## Single-scattering theory of core-level photoelectron diffraction

**Conventions.** Waves carry the time factor $e^{-i\omega t}$, so $e^{ikr}/r$ is outgoing. The emitter is the origin, $\mathbf r_j=r_j\hat{\mathbf r}_j$ is the position of neighbour $j$, and $\hat{\mathbf k}$ is the direction of detection. The angle between $\mathbf r_j$ and $\hat{\mathbf k}$ is $\theta_j$. All angles, the wavenumber $k$ and the kinetic energy $E=\hbar^2k^2/2m$ refer to the inside of the crystal, with $E$ measured from the flat potential between the atoms. An atom hit by $e^{i\mathbf k\cdot\mathbf r}$ emits $f(\theta)\,e^{ikr}/r$, with $f=|f|e^{i\psi}$. The inelastic mean free path $\lambda$ is defined by the intensity law $e^{-L/\lambda}$. The light is weak, linearly polarised along the real unit vector $\mathbf e$, and acts in the dipole approximation; spin is left out.

### Problem 1: the source wave of an s level

An s level $\phi_s(r)$ sits in a spherical potential $V(r)$. Both are taken to vanish beyond a radius $\rho$. Find the photoelectron wave outside $\rho$.

**Solution.** To first order in the light field, the outgoing wave obeys, up to a constant factor,

$$(E-H)\,\Psi=(\mathbf e\cdot\mathbf r)\,\phi_s(r),\qquad H=-\frac{\hbar^2}{2m}\nabla^2+V(r).$$

The right-hand side is $\mathbf e\cdot\hat{\mathbf r}$ times a function of $r$, which is a pure $l=1$ form. Since $H$ is spherical, it preserves this form, and $\Psi=(\mathbf e\cdot\hat{\mathbf r})\,u(r)$. For $r>\rho$,

$$u''+\frac2r u'+\left(k^2-\frac{2}{r^2}\right)u=0 .$$

The outgoing solution is

$$u\propto e^{ikr}\left[\frac1{kr}+\frac{i}{(kr)^2}\right].$$

The second term is smaller than the first by the factor $1/(kr)$. For $kr\gg1$ the first term is kept, and with a suitable normalisation

$$\Psi_0(\mathbf r)=(\mathbf e\cdot\hat{\mathbf r})\,\frac{e^{ikr}}{r}.$$

The phase that the emitter's own potential gives to the p wave is a common factor of $\Psi_0$ in all directions. It therefore cancels from every interference term below.

### Problem 2: one scattering event

Let each neighbour be driven by $\Psi_0$ alone, and replace $\Psi_0$ across that neighbour by a plane wave along $\hat{\mathbf r}_j$ with the value $\Psi_0(\mathbf r_j)$ at its centre. Find the wave at a distant detector, without damping.

**Solution.** Neighbour $j$ emits

$$\Psi_j(\mathbf r)=(\mathbf e\cdot\hat{\mathbf r}_j)\frac{e^{ikr_j}}{r_j}\,f(\theta_j)\,\frac{e^{ik|\mathbf r-\mathbf r_j|}}{|\mathbf r-\mathbf r_j|}.$$

At a distant point $\mathbf r=r\hat{\mathbf k}$,

$$|\mathbf r-\mathbf r_j|=\sqrt{r^2-2rr_j\cos\theta_j+r_j^2}\;\to\; r-r_j\cos\theta_j .$$

This shift matters in the phase, while the denominator tends to $r$. Taking out the common factor $e^{ikr}/r$ leaves the amplitude

$$A=\mathbf e\cdot\hat{\mathbf k}+\sum_j(\mathbf e\cdot\hat{\mathbf r}_j)\frac{f(\theta_j)}{r_j}\,e^{ikr_j(1-\cos\theta_j)} .$$

The exponent is $k$ times the detour of the scattered path. It vanishes for $\theta_j=0$, so a neighbour on the line of sight interferes with the phase $\psi(0)$ alone, whatever its distance.

### Problem 3: inelastic damping

The crystal has a flat surface, and the emitter lies at depth $d$ below it. Neighbour $j$ lies higher than the emitter by $z_j$, and $\hat{\mathbf k}$ makes the polar angle $\vartheta$ with the surface normal. Include the loss of elastic electrons.

**Solution.** Intensities fall as $e^{-L/\lambda}$, so amplitudes fall as $e^{-L/2\lambda}$. The direct path has the length

$$L_0=\frac{d}{\cos\vartheta}.$$

The scattered path runs from the emitter to the neighbour and from there to the surface:

$$L_j=r_j+\frac{d-z_j}{\cos\vartheta}.$$

The direct term of $A$ is multiplied by $e^{-L_0/2\lambda}$ and term $j$ by $e^{-L_j/2\lambda}$.

### Problem 4: thermal motion

The atoms are displaced by $\mathbf u_0$ (emitter) and $\mathbf u_j$. Let $\mathbf w_j=\mathbf u_j-\mathbf u_0$ be Gaussian and isotropic, with variance $\sigma_j^2$ per Cartesian component. Keep the displacements to first order in the phases and ignore them elsewhere. Average the intensity.

**Solution.** Relative to the direct wave, the scattered wave has the phase $k|\mathbf r_j+\mathbf w_j|-k\hat{\mathbf k}\cdot(\mathbf r_j+\mathbf w_j)$. Its change to first order is

$$\varphi_j=k(\hat{\mathbf r}_j-\hat{\mathbf k})\cdot\mathbf w_j .$$

Because $|\hat{\mathbf r}_j-\hat{\mathbf k}|^2=2(1-\cos\theta_j)$, the variance of $\varphi_j$ is $2k^2\sigma_j^2(1-\cos\theta_j)$. The Gaussian mean is

$$W_j=\langle e^{i\varphi_j}\rangle=e^{-\langle\varphi_j^2\rangle/2}=\exp\!\left[-k^2\sigma_j^2(1-\cos\theta_j)\right].$$

The mean of a squared modulus is the squared modulus of the mean plus the variance:

$$\langle|A|^2\rangle=|\langle A\rangle|^2+D,\qquad D=\langle|A-\langle A\rangle|^2\rangle\ge0 .$$

The direct term does not fluctuate, so $D$ is of second order in $f$. For a single neighbour with scattered amplitude $F$, it is $D=|F|^2(1-W^2)$.

### Problem 5: the cluster formula and its first-order form

Collect the results, and expand $\chi=(I-I_0)/I_0$ to first order in $f$, where $I_0$ is the intensity without scattering and $\mathbf e\cdot\hat{\mathbf k}\neq0$.

**Solution.** Problems 2 to 4 give

$$I(\mathbf k)\propto\left|(\mathbf e\cdot\hat{\mathbf k})e^{-L_0/2\lambda}+\sum_j(\mathbf e\cdot\hat{\mathbf r}_j)\frac{f(\theta_j)}{r_j}W_j\,e^{-L_j/2\lambda}e^{ikr_j(1-\cos\theta_j)}\right|^2+D .$$

With the same constant of proportionality, $I_0\propto(\mathbf e\cdot\hat{\mathbf k})^2e^{-L_0/\lambda}$. Let $S$ be the sum over neighbours divided by the direct term. Then

$$\frac{I}{I_0}=|1+S|^2+\frac{D}{I_0}=1+2\,\mathrm{Re}\,S+|S|^2+\frac{D}{I_0},$$

where $D$ is expressed in the units of $I_0$. The last two terms are of second order in $f$, hence

$$\chi^{(1)}=\sum_j\frac{2\,\mathbf e\cdot\hat{\mathbf r}_j}{\mathbf e\cdot\hat{\mathbf k}}\,\frac{|f(\theta_j)|}{r_j}\,W_j\,e^{-(L_j-L_0)/2\lambda}\cos\!\left[kr_j(1-\cos\theta_j)+\psi(\theta_j)\right].$$

### Problem 6: inputs for Mg 1s and O 1s from MgO(001)

The photon energy is set separately for each level, so that both photoelectrons have $E=$ 1000 eV. The crystal is at 300 K. Find $k$, the scattering amplitudes and $\sigma^2$ for the following model of MgO(001).

- The rock-salt lattice ends as in the bulk, with an assumed lattice constant $a=$ 4.2 Å. The assumed mean free path is $\lambda=$ 2.0 nm.
- Each scatterer has phase shifts $\delta_l=\Delta\,e^{-l/\Lambda}$ for $l\le20$ and zero above. The assumed parameters are $\Lambda=$ 2.5, $\Delta_{\rm Mg}=$ 1.5 and $\Delta_{\rm O}=$ 1.0, with $\Delta$ in radians.
- Vibrations follow the Debye model, with the mean atomic mass $M$ of Mg and O for every atom and uncorrelated displacements. The compiled Debye temperature is $\Theta=$ 945 K (listed by Råsander 2015, temperature not stated).

**Solution.** The wavenumber is $k=\sqrt{2mE}/\hbar=$ 16.2 Å⁻¹. At the shortest distance $a/2$, the term dropped in Problem 1 has the relative size $1/(ka/2)=$ 0.0294.

The amplitudes follow from the partial-wave sum

$$f(\theta)=\frac1k\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$

The three angles needed in Problem 7 have $\cos\theta=1,\ 1/\sqrt2,\ 1/\sqrt3$:

| $\cos\theta$ | $\lvert f_{\rm Mg}\rvert$ (Å) | $\psi_{\rm Mg}$ (rad) | $\lvert f_{\rm O}\rvert$ (Å) | $\psi_{\rm O}$ (rad) |
|---|---|---|---|---|
| $1$ | 1.24 | 0.419 | 0.887 | 0.297 |
| $1/\sqrt2$ | 0.142 | 1.72 | 0.0959 | 1.18 |
| $1/\sqrt3$ | 0.0991 | 2.01 | 0.0642 | 1.38 |

A mode of frequency $\omega$ has the thermal mean square $(\hbar/2M\omega)\coth(\hbar\omega/2k_BT)$. Averaging over the normalised Debye density $3\omega^2/\omega_D^3$, with $\hbar\omega_D=k_B\Theta$, gives for one Cartesian component

$$\langle u^2\rangle=\frac{3\hbar^2}{2Mk_B\Theta}\int_0^1 y\,\coth\!\left(\frac{\Theta y}{2T}\right)dy .$$

For uncorrelated atoms $\sigma^2=2\langle u^2\rangle=$ 0.00608 Å$^2$.

### Problem 7: normal emission from the second layer

Take emitters in the second atomic layer and $\hat{\mathbf k}$ along [001]. Keep the scattering by the nine nearest atoms of the outermost layer, and place the surface plane through the nuclei of that layer. Evaluate the modulation for both core levels.

**Solution.** The nine atoms lie at $(i,j,1)\,a/2$ with $i,j\in\{-1,0,1\}$. They form three shells:

| Shell | Number $n_s$ | $r_s$ | $\cos\theta_s$ | Species |
|---|---|---|---|---|
| 1 | 1 | $a/2$ | $1$ | opposite to emitter |
| 2 | 4 | $a/\sqrt2$ | $1/\sqrt2$ | same as emitter |
| 3 | 4 | $\sqrt3\,a/2$ | $1/\sqrt3$ | opposite to emitter |

Within a shell, the components of $\mathbf e$ parallel to the surface cancel, so $\sum\mathbf e\cdot\hat{\mathbf r}_j=n_s\cos\theta_s\,(\mathbf e\cdot\hat{\mathbf k})$. The result therefore does not depend on the tilt of $\mathbf e$, as long as $\mathbf e\cdot\hat{\mathbf k}\ne0$.

Every shell has $r_s\cos\theta_s=a/2$. With $L_0=a/2$ and $L_s=r_s$, both the detour and the extra damping length equal $r_s-a/2$. Thus

$$S=\frac a2\sum_{s=1}^{3}\frac{n_s}{r_s^2}\,f_s(\theta_s)\,W_s\exp\!\left[\left(ik-\frac1{2\lambda}\right)\left(r_s-\frac a2\right)\right].$$

Here $f_s$ belongs to the species in the table. The thermal factors are $W_1=1$, $W_2=$ 0.627 and $W_3=$ 0.510. The model gives:

| Level | On-top atom in $\chi^{(1)}$ | $\chi^{(1)}=2\,\mathrm{Re}\,S$ | $\lvert S\rvert^2$ | $\lvert1+S\rvert^2-1$ |
|---|---|---|---|---|
| Mg 1s | 0.808 | 0.659 | 0.126 | 0.786 |
| O 1s | 1.08 | 0.962 | 0.318 | 1.28 |

The O 1s emitter has Mg on top, whose model amplitude gives the larger on-top term, and its total $\chi^{(1)}$ is also the larger one. For both levels, $|S|^2$ exceeds a tenth of $\chi^{(1)}$. The squared form is therefore needed for this intensity at that accuracy. Since $D\ge0$, the last column is a lower bound on $\chi$ within the model.

### Problem 8: the first-order interference ring

Let $\mathbf e$ be along [001], and turn the detector by $\theta$ away from [001]. For the on-top atom alone, find where the cosine in $\chi^{(1)}$ reaches one with its argument equal to $2\pi$.

**Solution.** With $r_1=a/2$ the condition is

$$\frac{ka}{2}(1-\cos\theta)+\psi(\theta)=2\pi .$$

For Mg 1s, $\psi=\psi_{\rm O}$ and the root is $\theta=$ 32.8°. For O 1s, $\psi=\psi_{\rm Mg}$ and the root is $\theta=$ 31.6°. Both roots are angles inside the crystal. The factor $(\mathbf e\cdot\hat{\mathbf r}_1)/(\mathbf e\cdot\hat{\mathbf k})=1/\cos\theta$ is positive there, so the on-top atom raises the first-order intensity.

The two emitters share $k$ and $r_1$, so the shift between the rings comes from the scattering phase. At the Mg 1s root, the model has $\psi_{\rm Mg}>\psi_{\rm O}$. The O 1s argument already exceeds $2\pi$ at that angle, and its ring lies closer to [001].

How strong is the ring compared with the forward peak? The plot shows the on-top atom's term in $\chi^{(1)}$, with its thermal and damping factors, against $\theta$ for both second-layer emitters at $E=$ 1000 eV and 300 K, with $\mathbf e$ along [001]. Each curve is highest at $\theta=0$, falls below zero, and rises again to a much lower maximum near the marked angle where its cosine reaches one.

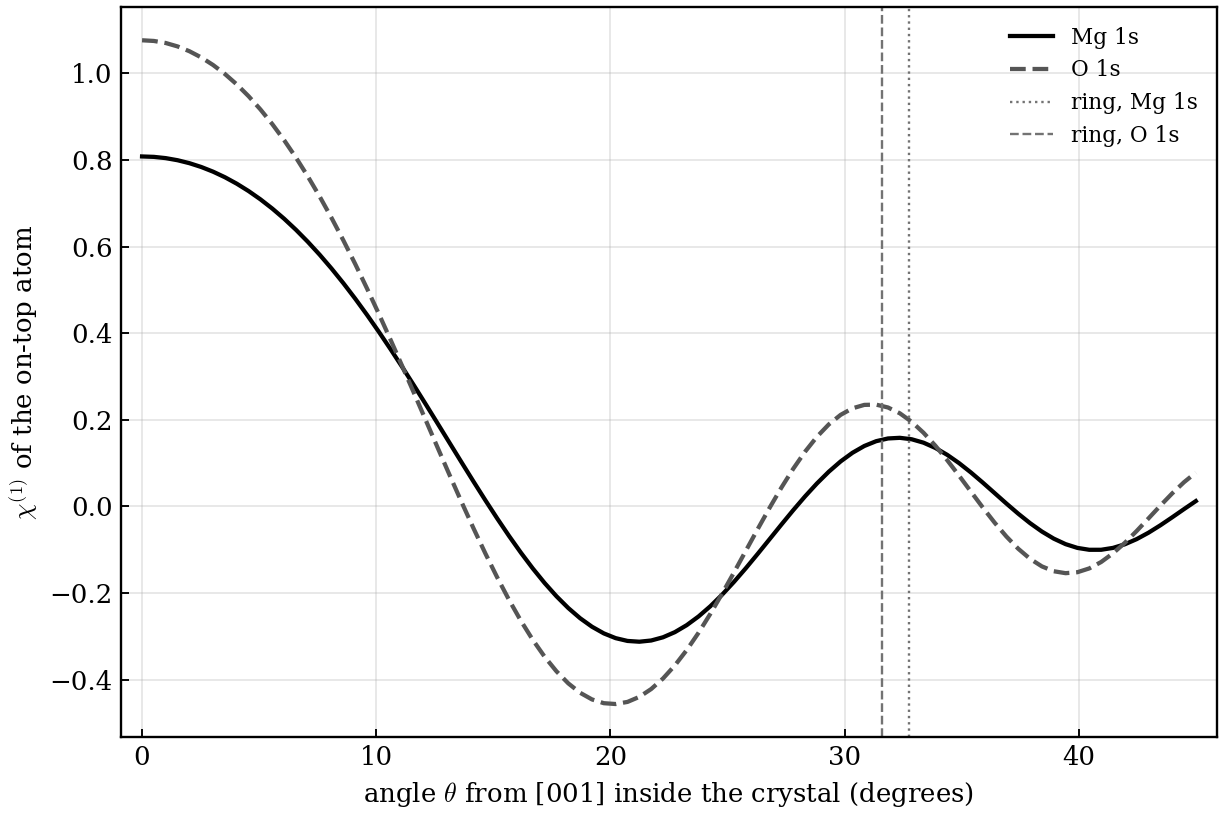

